# The Born approximation with and without an overlap term

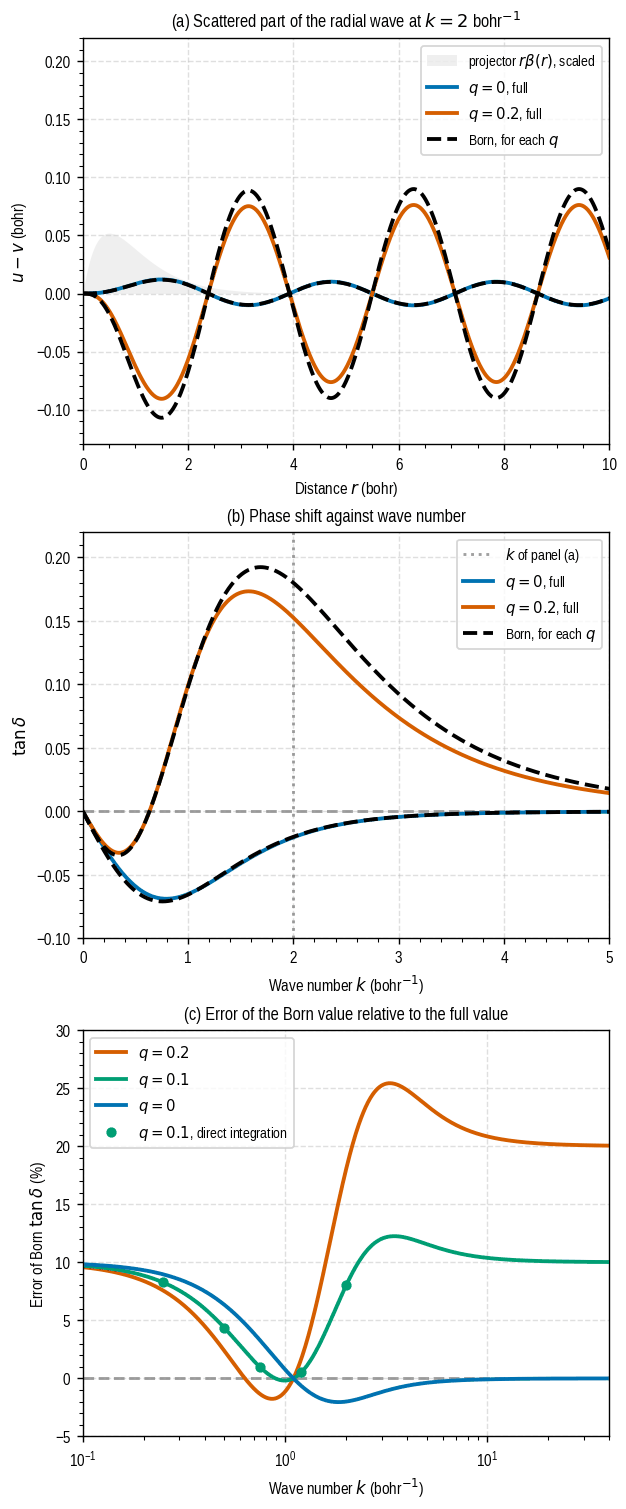

An ordinary separable pseudopotential scatters through a fixed strength $D$ on a projector $\beta$. An ultrasoft one adds an overlap term $q$ on the energy side of the wave equation. At wave number $k$, in Hartree atomic units, this only replaces $D$ by

$$\lambda = D-\tfrac12 k^2 q .$$

The figure compares the two for a model s channel with one exponential projector, $\beta\propto e^{-ar}$ with $a=2$ bohr$^{-1}$, no local potential and $D=0.04$ hartree. The ordinary case is $q=0$.

**What carries over.** The Born approximation projects the free wave $v$ on $\beta$, where the full solution projects the true wave $u$. That changes one number, the amplitude of the scattered wave. In panel (a), each dashed curve therefore shares its nodes with its solid partner, even inside the grey projector region.

The strength sets the Born amplitude. At $k=2$ bohr$^{-1}$, $\lambda$ is $0.04$ hartree for $q=0$ and $0.04-2\times0.2=-0.36$ hartree for $q=0.2$. The dashed waves should thus differ by a factor of $-9$; check this at $r\approx6.3$ bohr, where one has a crest and the other a trough.

The error also has the same form in both cases. The Born $\tan\delta$ exceeds the full one by the fraction $\lambda J$, where $J(k)$ describes how the projector acts back on itself through free propagation. $J$ contains neither $D$ nor $q$. Its zero is the point in panel (c) where all three curves meet, and there the Born result is exact for any strength.

The orange curve has a second zero, at lower $k$. Follow that wave number up to panel (b): the phase shift itself vanishes there, because $\lambda=0$. At the common crossing, by contrast, the wave is still scattered.

**What changes.** For an ordinary potential, high energy is the safe limit: $J\approx-2/k^2$ while the strength stays fixed, so the blue error dies away. With overlap, the strength grows as fast as $J$ falls:

$$\lambda J\to\left(-\tfrac12k^2q\right)\left(-\frac{2}{k^2}\right)=q .$$

The plateaus at the right of panel (c) give each $q$ directly, as a percentage. The phase shift still tends to zero, and the absolute error with it, but the relative error stays.

**What each setting controls.** At the left edge of panel (c) the curves draw together, since $q$ enters multiplied by the energy. The threshold error is $10D/a^2$, so a smaller $D$ or a tighter projector lowers it. Neither removes the high-energy plateau; only a smaller $|q|$ does.

Small errors at both ends are still not enough. The orange curve peaks between them, near $k=3$ bohr$^{-1}$, about five percentage points above its own plateau. A test of the Born formula for an ultrasoft projector should therefore include wave numbers somewhat above $a$.